\section*{Long-range Jastrow factor of a gated two-dimensional electron layer}

Within the random-phase approximation (RPA), the static structure factor $S(k)$ of an electron layer fixes the pair function $u$ of its Slater--Jastrow trial state. On this page we derive that relation, find the limits of $u$ with and without a metal gate, and invert three readings of $S(k)$ for the parameters of the layer and their errors.

\subsection*{Model and data}

We model an AlAs quantum well as a plane of zero thickness holding $N$ electrons in a periodic area $A$, in a uniform fluid ground state of density $n=N/A$. We assume an isotropic parabolic band of unknown mass $m^*$ and one valley with both spin states equally occupied, so that the assumed degeneracy is $g=2$. A grounded, perfectly conducting gate lies parallel to the plane at an unknown distance $d$. The surrounding medium is taken as uniform, with the compiled static dielectric constant of AlAs, $\epsilon=10.06$ (Ioffe Institute, room temperature). Every value inferred below belongs to this model.

The readings in the table were made for this exercise and stand for the output of a ground-state simulation at $n=6.0 \times 10^{10}\ \mathrm{cm^{-2}}$. They are taken at wavevectors $k_j=jk_1$ and have independent relative standard errors $\sigma=0.5\,\%$. The density and the wavevectors are treated as free of error.

\begin{center}
\begin{tabular}{ccc}
\hline
$j$ & $k_j$ (nm$^{-1}$) & $S(k_j)$ \\
\hline
1 & $0.005$ & $0.00401$ \\
2 & $0.010$ & $0.00952$ \\
3 & $0.015$ & $0.0166$ \\
\hline
\end{tabular}
\end{center}

\textbf{Problem.} Find the gate distance, the coupling parameter $r_s$, the mass and the large-$r$ form of $u(r)$, each with its standard error.

\subsection*{Conventions}

We divide all energies by $\hbar^2/m^*$ and keep lengths in ordinary units. The kinetic operator is then $-\frac12\sum_i\nabla_i^2$ and the Coulomb repulsion in the medium is $1/(ar)$, where
\begin{equation}
a=\epsilon\,a_0\,\frac{m_e}{m^*},\qquad r_s=\frac{1}{a\sqrt{\pi n}},
\label{eq:units}
\end{equation}
$a_0$ is the Bohr radius and $m_e$ the electron mass. Setting $a=1$ gives effective atomic units. Fourier transforms are $f(k)=\int d^2r\,f(r)\,e^{-i\mathbf k\cdot\mathbf r}$.

The gate gives each electron an opposite image charge at distance $2d$ from the plane, so the pair interaction is
\begin{equation}
v(r)=\frac1a\left(\frac1r-\frac{1}{\sqrt{r^2+4d^2}}\right),\qquad
v(k)=\frac{2\pi}{ak}\left(1-e^{-2kd}\right).
\label{eq:v}
\end{equation}
The ungated layer is the limit $d\to\infty$ at fixed $k$, with a neutralising background. We drop the $k=0$ term and each electron's interaction with its own image, since neither depends on the positions.

With $\rho_{\mathbf k}=\sum_j e^{-i\mathbf k\cdot\mathbf r_j}$, the trial state is
\begin{equation}
\Psi=D\,e^{-U},\qquad
U=\sum_{i<j}u(r_{ij})=\frac{1}{2A}\sum_{\mathbf k\ne0}u(k)\,|\rho_{\mathbf k}|^2+\text{const},
\end{equation}
and $S(k)=\langle|\rho_{\mathbf k}|^2\rangle/N$. Here $D$ is a product of plane-wave determinants filling $g$ Fermi discs of radius $k_F=\sqrt{4\pi n/g}$. For large $N$, the structure factor of $D$ alone is one minus the fractional overlap of two Fermi discs displaced by $k$:
\begin{equation}
S_0(k)=\frac2\pi\left(\arcsin q+q\sqrt{1-q^2}\right),\qquad q=\frac{k}{2k_F}\le1,
\label{eq:S0}
\end{equation}
and $S_0=1$ for $q>1$. At small $k$ this becomes $S_0\to k/\kappa$, with $\kappa=\pi k_F/2$.

\subsection*{The RPA pair function}

Because $D$ is an eigenfunction of the kinetic operator, with eigenvalue $T_0$, integration by parts gives the kinetic energy of $\Psi$ as $T_0+\frac12\langle\sum_i|\nabla_iU|^2\rangle$, where
\begin{equation}
\sum_i|\nabla_iU|^2=\frac{1}{A^2}\sum_{\mathbf k,\mathbf k'}\mathbf k\cdot\mathbf k'\,u(k)\,u(k')\,
\rho_{\mathbf k}\,\rho_{\mathbf k'}^*\,\rho_{\mathbf k'-\mathbf k}.
\end{equation}
Two premises define the RPA on this page. First, we keep the terms with $\mathbf k'=\mathbf k$, for which $\rho_0=N$, and discard the rest. Second, we treat the $\rho_{\mathbf k}$, one for each pair $\pm\mathbf k$, as independent complex Gaussian variables under the weight $|D|^2$.

Each such variable has the weight $\exp[-|\rho_{\mathbf k}|^2/(NS_0)]$, which $e^{-2U}$ multiplies by $\exp[-2u(k)|\rho_{\mathbf k}|^2/A]$. Adding the exponents gives
\begin{equation}
\frac1{S(k)}=\frac1{S_0(k)}+2n\,u(k).
\label{eq:Su}
\end{equation}
The energy per electron is
\begin{equation}
\frac EN=\frac{T_0}{N}+\frac1{2A}\sum_{\mathbf k\ne0}\left[nk^2u(k)^2S(k)+v(k)\bigl(S(k)-1\bigr)\right].
\end{equation}
Eliminating $u$ with Eq.~\eqref{eq:Su} turns the bracket into
\begin{equation}
\frac{k^2}{4n}\left(\frac1S-\frac2{S_0}+\frac{S}{S_0^2}\right)+v\,(S-1).
\end{equation}
This is convex for $S>0$, so its stationary point is the minimum:
\begin{equation}
\frac1{S^2}=\frac1{S_0^2}+\frac{4nv}{k^2},\qquad
u(k)=\frac1{2n}\left[\sqrt{\frac1{S_0^2}+\frac{4nv}{k^2}}-\frac1{S_0}\right].
\label{eq:rpa}
\end{equation}

\subsection*{Long and short distances}

The large-$r$ behaviour of a Fourier transform is set by the points at which the transformed function is not smooth. For the singularity at $k=0$ we use the two-dimensional pair
\begin{equation}
k^{-\nu}\ \longleftrightarrow\ \frac{\Gamma(1-\nu/2)}{2^\nu\pi\,\Gamma(\nu/2)}\,r^{\nu-2},\qquad 0<\nu<2.
\label{eq:pair}
\end{equation}
At the other such point, $k=2k_F$, the difference $1-S_0$ vanishes as $(2k_F-k)^{3/2}$. Together with the $r^{-1/2}$ envelope of the Bessel function in the radial transform, this gives an oscillation of order $r^{-3}$, which decays faster than both tails below.

\paragraph{Without a gate.} The interaction term in Eq.~\eqref{eq:rpa} is $8\pi n/(ak^3)$, which dominates $1/S_0^2\to\kappa^2/k^2$ as $k\to0$. Hence
\begin{equation}
S\to\sqrt{\frac{a}{8\pi n}}\,k^{3/2},\qquad
u(k)\to\sqrt{\frac{2\pi}{na}}\,k^{-3/2},\qquad
u(r)\to\frac{\Gamma(1/4)}{2\Gamma(3/4)}\,r_s\sqrt{\frac ar}.
\label{eq:bare}
\end{equation}
The numerical prefactor of the $r^{-1/2}$ tail is $1.479$.

\paragraph{With a gate.} For $2kd\ll1$ the interaction tends to the finite value $v(0)=4\pi d/a$. If also $k\ll k_F$, both terms under the root scale as $k^{-2}$, and both enter the leading coefficient. With
\begin{equation}
Q=\sqrt{\kappa^2+\frac{16\pi nd}{a}},\qquad B=\frac{Q-\kappa}{4\pi n},
\label{eq:B}
\end{equation}
Eqs.~\eqref{eq:rpa} and \eqref{eq:pair} give
\begin{equation}
S\to\frac kQ,\qquad u(k)\to\frac{2\pi B}{k},\qquad u(r)\to\frac Br.
\label{eq:gated}
\end{equation}
The gate thus changes the tail from $r^{-1/2}$ to $r^{-1}$, with an amplitude that depends on the two unknowns through the ratio $d/a$.

\paragraph{The cusp.} At large $k$, with or without a gate, $S_0=1$ and expansion of the root gives $u(k)\to2\pi/(ak^3)$. The difference $k^2u(k)-2\pi/(ak)$ is integrable over the $k$ plane, so $\nabla^2u=-1/(ar)$ plus a bounded function, and the slope in real space is $u'(0)=-1/a$.

For two electrons close together, the relative motion has the Hamiltonian $-\nabla^2+1/(ar)$. Acting on $r^{|l|}e^{il\theta}e^{-u(r)}$, it gives a local energy whose $1/r$ terms cancel if
\begin{equation}
u'(0)=-\frac{1}{(2|l|+1)\,a}.
\end{equation}
The RPA function therefore satisfies the cusp condition for opposite spins ($l=0$), whose magnitude is 1 in effective atomic units. Equal spins ($|l|=1$) need one third of that slope. A bounded correction of finite range can supply it, and since its transform is finite at $k=0$, it leaves the leading small-$k$ terms of $u(k)$ unchanged.

\subsection*{Inverting the readings}

The first two readings have the logarithmic slope $\ln[S(k_2)/S(k_1)]/\ln2=1.25$. This lies between the exponents 1 and $3/2$ of Eqs.~\eqref{eq:gated} and \eqref{eq:bare}, so we invert the full Eq.~\eqref{eq:rpa}. Inserting Eq.~\eqref{eq:v} and collecting the known quantities on the left gives
\begin{equation}
Y_j\equiv\frac{k_j^3}{8\pi n}\left[\frac1{S(k_j)^2}-\frac1{S_0(k_j)^2}\right]=\frac{1-x^j}{a},
\qquad x=e^{-L},\quad L=2k_1d.
\label{eq:Y}
\end{equation}
Since $Y_2/Y_1=1+x$, the first two readings yield
\begin{equation}
x=\frac{Y_2}{Y_1}-1,\qquad d=-\frac{\ln x}{2k_1},\qquad \frac1a=\frac{Y_1}{1-x}.
\label{eq:inv}
\end{equation}
For $Y_1>0$, a solution with positive, finite $d$ and $a$ exists precisely when $1<Y_2/Y_1<2$, and it is then unique.

The next table lists the reduced data, together with the factors $w_j=[1-S(k_j)^2/S_0(k_j)^2]^{-1}$ that enter the errors.

\begin{center}
\begin{tabular}{cccc}
\hline
$j$ & $S_0(k_j)$ & $Y_j$ (nm$^{-1}$) & $w_j$ \\
\hline
1 & $0.05183$ & $0.5124$ & $1.006$ \\
2 & $0.1036$ & $0.7255$ & $1.009$ \\
3 & $0.1551$ & $0.8029$ & $1.012$ \\
\hline
\end{tabular}
\end{center}

We find $x=0.416$ and $L=0.877$, so that $d=87.7$ nm and $a=1.14$ nm. Equation~\eqref{eq:units} converts $a$ into $r_s=20.2$ and $m^*=0.467\,m_e$. The dielectric constant enters in this last conversion alone: the readings determine $m^*/\epsilon$, and another choice of $\epsilon$ would rescale $m^*$ while leaving $d$, $a$, $r_s$ and $B$ as they are. Equation~\eqref{eq:B} gives $\kappa=0.0964\ \mathrm{nm^{-1}}$, $Q=1.53\ \mathrm{nm^{-1}}$ and $B=189.7$ nm.

\subsection*{How the errors carry through}

We propagate errors to first order. Differentiating Eq.~\eqref{eq:Y} gives
\begin{equation}
\eta_j\equiv\delta\ln Y_j=-2w_j\,\delta\ln S(k_j),
\end{equation}
so the $\eta_j$ are independent, with standard deviations $s_j=2w_j\sigma$. From Eq.~\eqref{eq:inv}, $\delta x=(1+x)(\eta_2-\eta_1)$, $\delta\ln d=-\delta x/(xL)$ and $-\delta\ln a=\eta_1+\delta x/(1-x)$. Both $r_s$ and $m^*$ are proportional to $1/a$, so
\begin{equation}
\delta\ln d=G\,(\eta_1-\eta_2),\qquad
\delta\ln r_s=\delta\ln m^*=P\eta_2-(P-1)\eta_1,
\label{eq:lin}
\end{equation}
with the amplification factors
\begin{equation}
G=\frac{1+e^L}{L}=3.88,\qquad P=\frac{1+x}{1-x}=\coth\frac L2=2.42.
\end{equation}
The relative standard errors and the covariance follow:
\begin{equation}
\begin{aligned}
\sigma_d/d&=G\sqrt{s_1^2+s_2^2},\\
\sigma_{r_s}/r_s&=\sqrt{(P-1)^2s_1^2+P^2s_2^2},\\
\operatorname{cov}(\ln d,\ln r_s)&=-G\left[(P-1)s_1^2+Ps_2^2\right].
\end{aligned}
\end{equation}
The covariance is negative because $P>1$, and the correlation coefficient is $-0.97$.

For the tail amplitude, Eq.~\eqref{eq:B} gives $\partial\ln B/\partial\ln(d/a)=\gamma$, where $\gamma=(Q+\kappa)/(2Q)=0.532$. Adding the two expressions in Eq.~\eqref{eq:lin} gives $\delta\ln(d/a)$, and therefore
\begin{equation}
\begin{aligned}
\delta\ln B&=\gamma\left[(G-P+1)\eta_1-(G-P)\eta_2\right],\\
\sigma_B/B&=\gamma\sqrt{(G-P+1)^2s_1^2+(G-P)^2s_2^2}.
\end{aligned}
\end{equation}
The inferred parameters of the model are these.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Value and standard error & Relative error (\%) \\
\hline
$d$ (nm) & $87.7\pm4.8$ & $5.5$ \\
$r_s$ & $20.2\pm0.6$ & $2.8$ \\
$m^*/m_e$ & $0.467\pm0.013$ & $2.8$ \\
$B$ (nm) & $189.7\pm2.9$ & $1.5$ \\
\hline
\end{tabular}
\end{center}

The tail amplitude has a smaller relative error than either $d$ or $r_s$. Treating those two as uncorrelated would assign it $3.3\,\%$ in place of $1.5\,\%$.

The amplification factors show how the choice of $k_1$ matters at fixed $s_1$ and $s_2$. As $L\to0$, both $G$ and $P$ diverge as $2/L$ while $G-P\to1$, so the errors of $d$ and $r_s$ diverge and that of $B$ stays finite. As $L\to\infty$, $P\to1$ while $G$ grows as $e^L/L$, so $r_s$ remains determined and the errors of $d$ and $B$ diverge. The relative error of $d$ is smallest where $(L-1)e^L=1$, that is at $L=1.28$, where $G=3.59$.

\subsection*{Checks on the solution}

The third reading did not enter the inversion, so it tests the model. Equation~\eqref{eq:Y} predicts $Y_3^{\rm pred}=Y_1(1+x+x^2)=0.8141\ \mathrm{nm^{-1}}$. The residual $\Delta=\ln(Y_3/Y_3^{\rm pred})$ varies as
\begin{equation}
\delta\Delta=\eta_3-p\,\eta_2+(p-1)\eta_1,\qquad p=\frac{(1+x)(1+2x)}{1+x+x^2}.
\end{equation}
Adding the three contributions in quadrature gives $\Delta=-0.014\pm0.020$, within one standard error of zero. An ungated layer would require $Y_2=Y_1$, whereas the readings give $\ln(Y_2/Y_1)=0.348\pm0.014$, more than ten standard errors from zero.

The degeneracy enters the inversion through $k_F$ in Eq.~\eqref{eq:S0}. With two valleys assumed instead, $g=4$, the same readings give $d=87.3$ nm and $r_s=20.3$. Both shifts are smaller than the standard errors.

\subsection*{The resulting Jastrow factor}

Equation~\eqref{eq:rpa} with the inferred $d$ and $a$ specifies $u(k)$ at every wavevector. In real space it starts with the slope $u'(0)=-(0.877\pm0.025)\ \mathrm{nm^{-1}}$ and ends in the tail $B/r$, with $B=(189.7\pm2.9)$ nm.

Two shortcuts each shift this amplitude by more than its standard error. Setting $\kappa=0$ in Eq.~\eqref{eq:B}, which drops the determinant's contribution, raises it to $202.1$ nm. Treating the first reading as asymptotic, with $u(k_1)$ from Eq.~\eqref{eq:Su} and $B$ taken as $k_1u(k_1)/(2\pi)$, lowers it to $152.6$ nm, because $2k_1d=0.877$ does not meet the condition $2kd\ll1$ of Eq.~\eqref{eq:gated}.

The product $k\,u(k)/2\pi$ from Eq.~\eqref{eq:rpa} is plotted against $k$ at $n=6.0 \times 10^{10}\ \mathrm{cm^{-2}}$ and $a=1.14$ nm, with the gate at $d=87.7$ nm and without it. The two curves merge for $2kd\gg1$, but as $k\to0$ the ungated one grows as $k^{-1/2}$ while the gated one levels off at $B$. The three readings, converted with Eq.~\eqref{eq:Su}, lie in the crossover, all below that plateau.

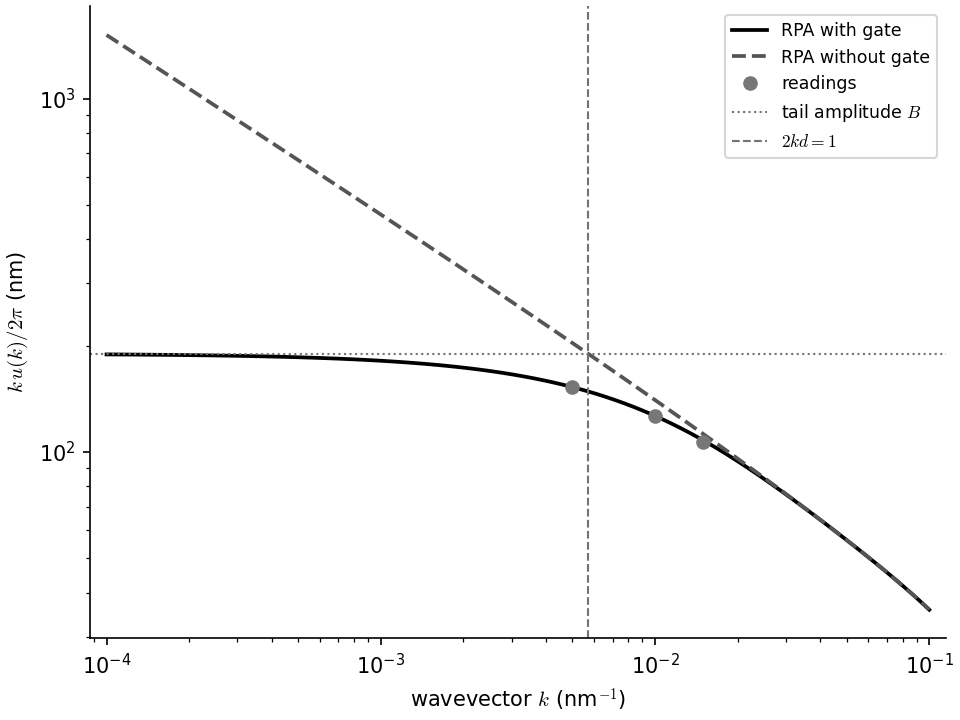

